# Injection-dependent Shockley–Read–Hall lifetime

## Result

Let a semiconductor contain one recombination level, and let injection raise the electron and hole densities by the same amount $\Delta>0$ above their equilibrium values $n_0$ and $p_0$. With the lifetime defined as $\tau=\Delta/U$, where $U$ is the net recombination rate per volume,

$$
\tau(\Delta)=\frac{\tau_{p0}\,(n_0+n_1+\Delta)+\tau_{n0}\,(p_0+p_1+\Delta)}{n_0+p_0+\Delta}.
$$

Here $\tau_{p0}$ and $\tau_{n0}$ are the capture times of holes and electrons, and $n_1$ and $p_1$ are densities fixed by the energy of the level. All four are defined below. The two limits are

$$
\tau_{\rm LL}=\lim_{\Delta\to0}\tau=\frac{\tau_{p0}(n_0+n_1)+\tau_{n0}(p_0+p_1)}{n_0+p_0},
\qquad
\tau_{\rm HL}=\lim_{\Delta\to\infty}\tau=\tau_{p0}+\tau_{n0}.
$$

Between them the lifetime is a weighted mean, with $N=n_0+p_0$:

$$
\tau(\Delta)=w\,\tau_{\rm LL}+(1-w)\,\tau_{\rm HL},\qquad w=\frac{N}{N+\Delta}.
$$

The lifetime therefore rises monotonically with injection if $\tau_{\rm HL}>\tau_{\rm LL}$, falls monotonically if $\tau_{\rm HL}<\tau_{\rm LL}$, and is constant if the two limits coincide. At $\Delta=N$ it equals their arithmetic mean.

## Premises and conventions

1. The semiconductor is uniform and non-degenerate, at temperature $T$. The carriers within each band are in thermal equilibrium with the lattice, also under injection.
2. There is one level, of density $N_t$. Each centre holds either zero electrons or one electron, and $f$ is the fraction that holds one.
3. The capture coefficients $c_n$ for electrons and $c_p$ for holes, in volume per time, are positive and independent of injection. So are the emission coefficients $e_n$ and $e_p$, in inverse time.
4. The state is steady, and all recombination passes through the level.
5. The level is non-trapping: $n=n_0+\Delta$ and $p=p_0+\Delta$ with one common $\Delta$. Step 7 derives a condition for this.

The capture times are

$$
\tau_{p0}=\frac{1}{c_pN_t},\qquad \tau_{n0}=\frac{1}{c_nN_t}.
$$

The band edges are $E_c$ and $E_v$, and their effective densities of states are $N_c$ and $N_v$. The level energy $E_t$ is an effective one. If the empty centre has $g$ times as many states as the occupied centre and the bare level energy is $E$, then $E_t=E+k_BT\ln g$. With this convention the equilibrium occupancy has the form

$$
f_0=\frac{1}{1+\exp[(E_t-E_F)/k_BT]}.
$$

A subscript 0 on $n$, $p$ and $f$ denotes thermal equilibrium.

## Proof

### Step 1. Emission from detailed balance

Four processes change the occupancy. Their rates per volume are

- electron capture: $c_n n N_t(1-f)$, since it needs a free electron and an empty centre;
- electron emission: $e_nN_tf$;
- hole capture: $c_p p N_t f$, since it needs a hole and an occupied centre;
- hole emission: $e_pN_t(1-f)$.

In equilibrium, detailed balance makes each capture rate equal to the corresponding emission rate. Hence

$$
e_n=c_n n_1,\quad n_1=n_0\frac{1-f_0}{f_0},\qquad
e_p=c_p p_1,\quad p_1=p_0\frac{f_0}{1-f_0}.
$$

The occupancy gives $(1-f_0)/f_0=\exp[(E_t-E_F)/k_BT]$. For non-degenerate bands, $n_0=N_c\exp[-(E_c-E_F)/k_BT]$ and $p_0=N_v\exp[-(E_F-E_v)/k_BT]$. The Fermi energy cancels:

$$
n_1=N_c\,e^{-(E_c-E_t)/k_BT},\qquad p_1=N_v\,e^{-(E_t-E_v)/k_BT}.
$$

So $n_1$ is the electron density that equilibrium would give with the Fermi energy at $E_t$, and $p_1$ is the corresponding hole density. Multiplying the definitions gives

$$
n_1p_1=n_0p_0=n_i^2 .
$$

By premise 3 the same emission coefficients apply under injection.

### Step 2. Steady occupancy

The net rates at which the level removes electrons from the conduction band and holes from the valence band are

$$
U_n=c_nN_t\,[\,n(1-f)-n_1f\,],\qquad
U_p=c_pN_t\,[\,pf-p_1(1-f)\,].
$$

Each net electron capture fills a centre and each net hole capture empties one, so $N_t\,df/dt=U_n-U_p$. In the steady state $U_n=U_p=U$. Collecting the terms in $f$,

$$
c_nn+c_pp_1=f\,D,\qquad D=c_n(n+n_1)+c_p(p+p_1),
$$

and therefore

$$
f=\frac{c_nn+c_pp_1}{D},\qquad 1-f=\frac{c_nn_1+c_pp}{D}.
$$

### Step 3. Net recombination rate

Insert both fractions into $U_n$:

$$
U=\frac{c_nN_t}{D}\,\bigl[n(c_nn_1+c_pp)-n_1(c_nn+c_pp_1)\bigr].
$$

The terms $c_nnn_1$ cancel. What remains is

$$
U=\frac{c_nc_pN_t\,(np-n_1p_1)}{D}.
$$

Divide numerator and denominator by $c_nc_pN_t$, and use $n_1p_1=n_i^2$ together with the definitions of the capture times:

$$
U=\frac{np-n_i^2}{\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)}.
$$

The hole capture time multiplies the electron density. In the limit where $n$ dominates the denominator, the centres are filled with electrons and recombination waits for a hole.

### Step 4. Lifetime at arbitrary injection

With equal excess densities,

$$
np-n_i^2=(n_0+\Delta)(p_0+\Delta)-n_0p_0=\Delta\,(n_0+p_0+\Delta).
$$

The factor $\Delta$ cancels in $\tau=\Delta/U$, which gives

$$
\tau(\Delta)=\frac{\tau_{p0}(n_0+n_1+\Delta)+\tau_{n0}(p_0+p_1+\Delta)}{n_0+p_0+\Delta}.
$$

This is the stated formula.

### Step 5. Limits and monotonic change

Setting $\Delta=0$ gives $\tau_{\rm LL}$. Dividing numerator and denominator by $\Delta$ and letting $\Delta\to\infty$ leaves $\tau_{p0}+\tau_{n0}=\tau_{\rm HL}$.

The numerator of $\tau$ is $N\tau_{\rm LL}+\Delta\,\tau_{\rm HL}$. Hence

$$
\tau(\Delta)=\frac{N\tau_{\rm LL}+\Delta\,\tau_{\rm HL}}{N+\Delta},
$$

which is the weighted mean with $w=N/(N+\Delta)$. Differentiation gives

$$
\frac{d\tau}{d\Delta}=\frac{N(\tau_{\rm HL}-\tau_{\rm LL})}{(N+\Delta)^2}
=\frac{\tau_{p0}(p_0-n_1)+\tau_{n0}(n_0-p_1)}{(n_0+p_0+\Delta)^2}.
$$

The last numerator does not contain $\Delta$, so the derivative cannot change sign. This proves the monotonic change and supplies its direction:

$$
\tau_{\rm HL}>\tau_{\rm LL}\quad\Longleftrightarrow\quad
\tau_{p0}(p_0-n_1)+\tau_{n0}(n_0-p_1)>0 .
$$

The fraction of the full change completed at a given injection is

$$
\frac{\tau-\tau_{\rm LL}}{\tau_{\rm HL}-\tau_{\rm LL}}=\frac{\Delta}{N+\Delta},
$$

provided that the limits differ. For a chosen fraction $\varepsilon$ between 0 and 1, the lifetime has completed the fraction $\varepsilon$ of its change at $\Delta=\varepsilon N/(1-\varepsilon)$. It has the fraction $\varepsilon$ still to go at $\Delta=N(1-\varepsilon)/\varepsilon$. The scale of the transition is thus the equilibrium carrier density $N$, whatever the capture coefficients are.

### Step 6. Low-level lifetime in n-type material

Write $n_0+n_1=N+n_1-p_0$ in the low-level formula. Then

$$
\frac{\tau_{\rm LL}}{\tau_{p0}}=1+\frac{n_1-p_0}{N}+\frac{\tau_{n0}}{\tau_{p0}}\,\frac{p_0+p_1}{N}.
$$

If $n_0$ is so large that both correction terms tend to zero, $\tau_{\rm LL}\to\tau_{p0}$, the capture time of the minority carrier. In the same limit

$$
\frac{\tau_{\rm HL}}{\tau_{\rm LL}}\to1+\frac{\tau_{n0}}{\tau_{p0}}=1+\frac{c_p}{c_n}.
$$

The level density has dropped out. At fixed $n_0$ and $p_0$, a larger $N_t$ shortens both limiting lifetimes in proportion to $1/N_t$ but leaves their ratio unchanged. Exchanging electrons and holes gives the p-type case, in which $\tau_{\rm LL}\to\tau_{n0}$.

### Step 7. When the level is non-trapping

Drop premise 5 for this step, and let the excess densities be $\delta n>0$ and $\delta p$. Let the dopants keep their charge and let the material stay neutral. One more electron on a centre changes its charge by $-q$, whether the centre is a donor or an acceptor. Subtracting the equilibrium neutrality condition from that under injection gives

$$
\delta p-\delta n=N_t(f-f_0).
$$

From step 2,

$$
f-f_0=\frac{c_n[\,n(1-f_0)-n_1f_0\,]+c_p[\,p_1(1-f_0)-pf_0\,]}{D}.
$$

The definitions in step 1 give $n_1f_0=n_0(1-f_0)$ and $p_1(1-f_0)=p_0f_0$. Therefore

$$
f-f_0=\frac{c_n(1-f_0)\,\delta n-c_pf_0\,\delta p}{D}.
$$

Insert this into the neutrality condition and collect $\delta n$ and $\delta p$:

$$
\frac{\delta p}{\delta n}=\frac{1+a}{1+b},\qquad
a=\frac{N_tc_n(1-f_0)}{D},\qquad b=\frac{N_tc_pf_0}{D}.
$$

The ratio is positive, so $\delta p>0$, and $D$ exceeds its equilibrium value $D_0=c_n(n_0+n_1)+c_p(p_0+p_1)$. Let $a_0$ and $b_0$ be $a$ and $b$ evaluated with $D_0$. Then $a<a_0$ and $b<b_0$, and at every injection

$$
\frac{1}{1+b_0}<\frac{\delta p}{\delta n}<1+a_0 .
$$

A sufficient condition for premise 5 is thus $a_0\ll1$ and $b_0\ll1$. It needs to be checked in equilibrium and then holds for all $\Delta>0$.

## Numerical illustration: a gold-doped silicon diode base

Consider a model n-type base of a silicon power diode at 300 K, with its gold doping represented by one level. The equilibrium electron density is 5 × 10¹⁴ cm$^{-3}$ and the level density is 5 × 10¹² cm$^{-3}$. The band gap of silicon is 1.12 eV at 300 K (compiled value, Wing 2021). The remaining parameters are assumed:

- effective densities of states $N_c=$ 3 × 10¹⁹ cm$^{-3}$ and $N_v=$ 2 × 10¹⁹ cm$^{-3}$;
- effective level depth $E_c-E_t=$ 0.55 eV;
- capture coefficients $c_n=$ 5 × 10⁻⁸ cm$^3$/s and $c_p=$ 10⁻⁷ cm$^3$/s.

The results below are those of this model.

**Densities.** The level gives $n_1=$ 1.73 × 10¹⁰ cm$^{-3}$ and $p_1=$ 5.31 × 10⁹ cm$^{-3}$. Their product gives $n_i=$ 9.58 × 10⁹ cm$^{-3}$, and $p_0=n_i^2/n_0=$ 1.84 × 10⁵ cm$^{-3}$.

**Non-trapping condition.** The equilibrium bounds are $a_0=$ 3.46 × 10⁻⁷ and $b_0=$ 0.0200. Since $1/(1+b_0)>1-b_0$ and $a_0<b_0$, the two excess densities differ by less than the fraction 0.0200 of the electron excess at every injection. The lifetimes below set them equal.

**Limits.** The capture times are $\tau_{p0}=$ 2 µs and $\tau_{n0}=$ 4 µs. The low-level lifetime is $\tau_{\rm LL}=$ 2.00 µs, which exceeds $\tau_{p0}$ by the relative amount 5.58 × 10⁻⁵. The high-level lifetime is $\tau_{\rm HL}=$ 6 µs. Since $\tau_{\rm HL}>\tau_{\rm LL}$, the lifetime rises with injection.

**Transition.** The general formula gives:

| $\Delta$ (cm$^{-3}$) | weight $w$ of the low-level limit | $\tau$ (µs) |
|---|---|---|
| 5.00 × 10¹² | 0.990 | 2.04 |
| 5.00 × 10¹³ | 0.909 | 2.36 |
| 5.00 × 10¹⁴ | 0.500 | 4.00 |
| 5.00 × 10¹⁵ | 0.0909 | 5.64 |
| 5.00 × 10¹⁶ | 0.00990 | 5.96 |

For $\varepsilon=$ 0.05, the lifetime has completed this fraction of its rise at $\Delta=$ 2.63 × 10¹³ cm$^{-3}$, and has the same fraction still to go at $\Delta=$ 9.50 × 10¹⁵ cm$^{-3}$. Across the whole transition the lifetime of the model base increases by the factor $\tau_{\rm HL}/\tau_{\rm LL}=$ 3.00.

Step 5 is illustrated by the lifetime $\tau(\Delta)$ of the model base, with $E_c-E_t=$ 0.55 eV, and of the same base with an assumed shallower level at $E_c-E_t=$ 0.25 eV. Both curves hold $T=$ 300 K, $n_0=$ 5 × 10¹⁴ cm$^{-3}$, $\tau_{p0}=$ 2 µs and $\tau_{n0}=$ 4 µs fixed. The lifetime rises for the deep level and falls for the shallower one, towards the same $\tau_{\rm HL}$, and each curve is halfway between its two limits at $\Delta=N$.

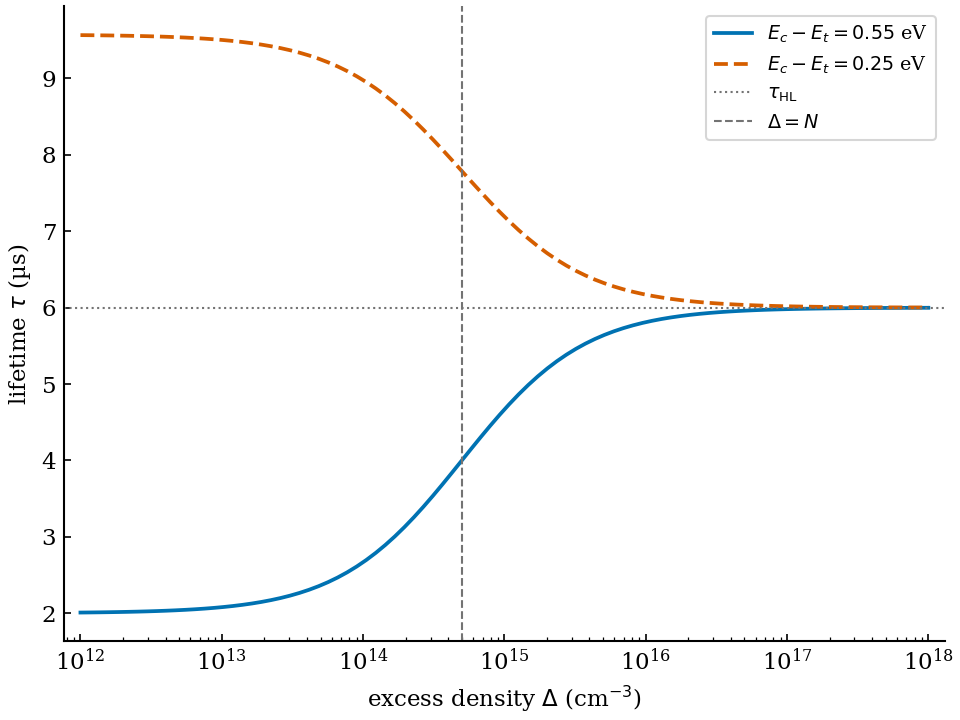

